# How the ceiling on usable discharge EUV power responds to change

## The question

A pulsed tin discharge feeds a scanner that accepts an etendue of 3 mm² sr. The band is centred at 13.5 nm and has a relative bandwidth $\beta=\Delta\lambda/\lambda$ of 0.02. The plasma is a model: a flat, uniformly hot emitting patch with these assumed parameters.

- thermal energy $kT$: 30 eV, which is a temperature of 3.48 × 10⁵ K
- patch area $A$: 1.5 mm²
- sine of the half-angle $\theta$ of the collected cone: 0.9
- emission time per pulse: 100 ns
- repetition rate: 10000 s⁻¹

Four parameters are changed, one at a time, with the others held fixed:

1. The patch area is doubled, or halved.
2. The thermal energy is raised to 33 eV.
3. The emission time per pulse is halved.
4. The wavelength is shortened to 12 nm, or to 6.7 nm, at the same relative bandwidth.

In which direction does the ceiling on average in-band power move, and by what factor?

## The ceiling

The premises are local thermal equilibrium, refractive index one, no scattering in the plasma, no light entering it from outside, and passive optics.

**Radiance.** Photon states number $2\,d^3x\,d^3p/h^3$, where the 2 counts polarisations. In a time $dt$, the states crossing an area $dA$ at angle $\vartheta$ to its normal fill the volume $d^3x=c\,dt\,\cos\vartheta\,dA$. With $p=h/\lambda$, the momentum element has magnitude $d^3p=h^3\,d\lambda\,d\Omega/\lambda^4$. Each state holds on average $1/(e^x-1)$ photons of energy $hc/\lambda$, where

$$x=\frac{hc}{\lambda kT}.$$

Dividing the power by $\cos\vartheta\,dA\,d\Omega\,d\lambda$ gives Planck's spectral radiance:

$$B_\lambda(T)=\frac{2hc^2}{\lambda^5\,(e^x-1)}.$$

**Why it is a ceiling.** Along a ray of optical depth $\tau$ through plasma at one temperature, emission and absorption give

$$I_\lambda=B_\lambda(T)\int_0^\tau e^{-u}\,du=B_\lambda(T)\,(1-e^{-\tau})\le B_\lambda(T).$$

If the temperature varies, the same bound holds with $T$ as the highest temperature reached, because $B_\lambda$ rises with $T$. Passive optics in a medium of index one cannot raise radiance.

**Power.** Let $G$ be the etendue that is both filled by the plasma and accepted by the scanner. Let $D$ be the duty cycle, the emission time per pulse multiplied by the repetition rate. For a narrow band, the average power obeys

$$P\le P_{\max}=D\,G\,\Delta\lambda\,\frac{2hc^2}{\lambda^5\,(e^x-1)}.$$

**Etendue.** The patch offers the collected cone

$$G_s=A\int_0^\theta 2\pi\cos\vartheta\sin\vartheta\,d\vartheta=\pi A\sin^2\theta.$$

Passive optics cannot compress this etendue without loss, so $G$ is at most the smaller of $G_s$ and the scanner acceptance $G_a$. The ceiling uses $G=\min(G_s,G_a)$.

## The reference case

The patch offers 3.82 mm² sr, which exceeds the acceptance, so $G=G_a$. The duty cycle is 0.00100 and $x$ is 3.06. The ceiling is 1.06 × 10⁷ W during emission and 1.06 × 10⁴ W on average. Integrating Planck's function over the band, instead of multiplying its central value by $\Delta\lambda$, changes these powers by a relative amount of 3.8 × 10⁻⁵.

These are bounds for the model plasma.

## One slope for two of the answers

At fixed wavelength, differentiating $\ln P_{\max}$ gives

$$\frac{d\ln P_{\max}}{d\ln T}=s(x),\qquad s(x)=\frac{x}{1-e^{-x}}.$$

At fixed temperature and fixed $\beta$, the bandwidth is $\Delta\lambda=\beta\lambda$. The prefactor then varies as $\lambda^{-4}$, and

$$\frac{d\ln P_{\max}}{d\ln\lambda}=s(x)-4.$$

The function $s$ tends to 1 as $x\to0$. It rises with $x$, since the sign of its derivative is that of $1-(1+x)e^{-x}$, which is positive for $x>0$. In the reference case $s$ is 3.21.

## Change 1: patch area

**Reasoning.** The acceptance is already filled. A larger patch at the same temperature adds rays that the scanner does not accept, so doubling the area leaves the ceiling unchanged. Halving it can lower the ceiling, but by less than half, because the first part of the reduction removes surplus etendue.

**Calculation.** Half the area offers 1.91 mm² sr, now less than the acceptance. The ceiling is multiplied by

$$\frac{G_s/2}{G_a},$$

which is 0.636. The response is one-sided: zero upward and a loss downward.

## Change 2: temperature

**Reasoning.** A hotter plasma puts more photons into each state, so the ceiling rises. Since $s>1$, it rises by a larger factor than the temperature does. The local power law $(T'/T)^{s}$ predicts a factor of 1.36. Because $s$ falls as $T$ rises, this estimate must be slightly too high.

**Calculation.** With $x'=hc/(\lambda kT')$, the factor is

$$\frac{P'_{\max}}{P_{\max}}=\frac{e^{x}-1}{e^{x'}-1},$$

which is 1.34. The temperature itself rises by a factor of 1.10.

## Change 3: emission time

**Reasoning.** Radiance depends on temperature, not on how long the emission lasts. The ceiling during emission therefore stays put, while the average follows the duty cycle and halves.

**Calculation.** The average ceiling falls to 5280 W.

How much hotter must the plasma be to recover the loss? The local power law suggests a temperature factor $2^{1/s}$, or 1.24. Since $s$ falls during heating, the true factor must be larger. Requiring the occupation of each state to double gives

$$x'=\ln\!\left(1+\frac{e^x-1}{2}\right),\qquad \frac{T'}{T}=\frac{x}{x'}.$$

The temperature factor is 1.27, corresponding to a thermal energy of 38.0 eV.

## Change 4: wavelength

**Reasoning.** Three effects compete. A shorter wavelength offers more states through the same etendue, and each photon carries more energy, but each state holds fewer photons. The slope $s-4$ is negative in the reference case, so a small step to shorter wavelength raises the ceiling. As $x$ grows, $s$ passes 4 and the slope changes sign. The maximum lies at

$$x_m=4\,(1-e^{-x_m}),$$

which gives $x_m$ = 3.92 and a wavelength of 10.5 nm. The step to 12 nm stops before this maximum, so it must give a gain. The step to 6.7 nm crosses it, so the sign needs a calculation.

**Calculation.** At fixed temperature and relative bandwidth,

$$\frac{P'_{\max}}{P_{\max}}=\left(\frac{\lambda}{\lambda'}\right)^4\frac{e^x-1}{e^{x'}-1}.$$

The factor is 1.08 at 12 nm and 0.704 at 6.7 nm. The smaller step gains power, and the larger one loses it.

The ratio $P'_{\max}/P_{\max}$ is plotted against the new wavelength $\lambda'$, with the thermal energy held at 30 eV, the relative bandwidth at 0.02, and the etendue and duty cycle at their reference values. The curve peaks at 10.5 nm. At 12 nm it is still above the reference level, whereas at 6.7 nm, beyond the peak, it has fallen below that level.

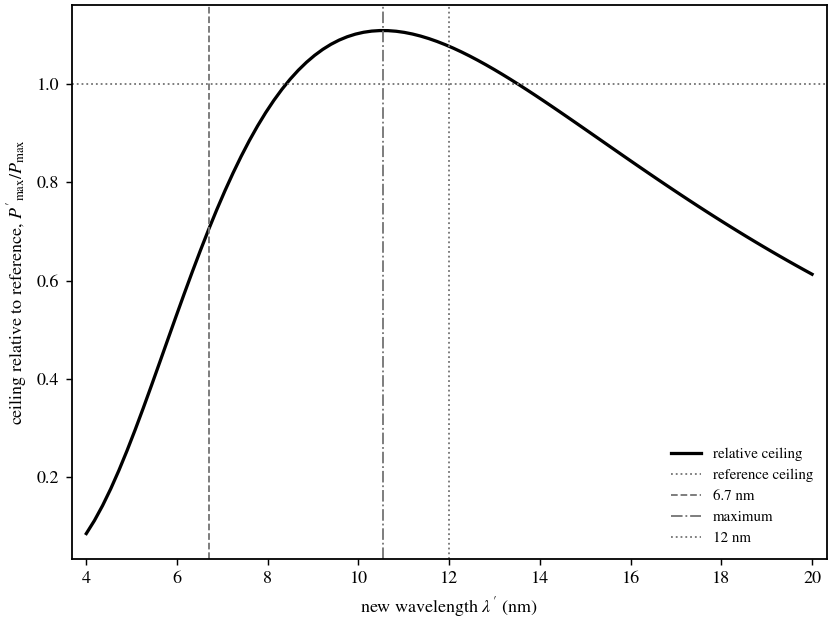

## Summary of responses

| Single change | Direction | Factor | Average ceiling (W) |
|---|---|---|---|
| Patch area doubled | none | 1 | 1.06 × 10⁴ |
| Patch area halved | down | 0.636 | 6720 |
| Thermal energy to 33 eV | up | 1.34 | 1.42 × 10⁴ |
| Emission time halved | down | 1/2 | 5280 |
| Wavelength to 12 nm | up | 1.08 | 1.14 × 10⁴ |
| Wavelength to 6.7 nm | down | 0.704 | 7440 |

Emission time acts linearly. Patch area acts when the plasma underfills the acceptance. Temperature acts through $s(x)$, and wavelength through $s(x)-4$, whose sign depends on the product $\lambda T$.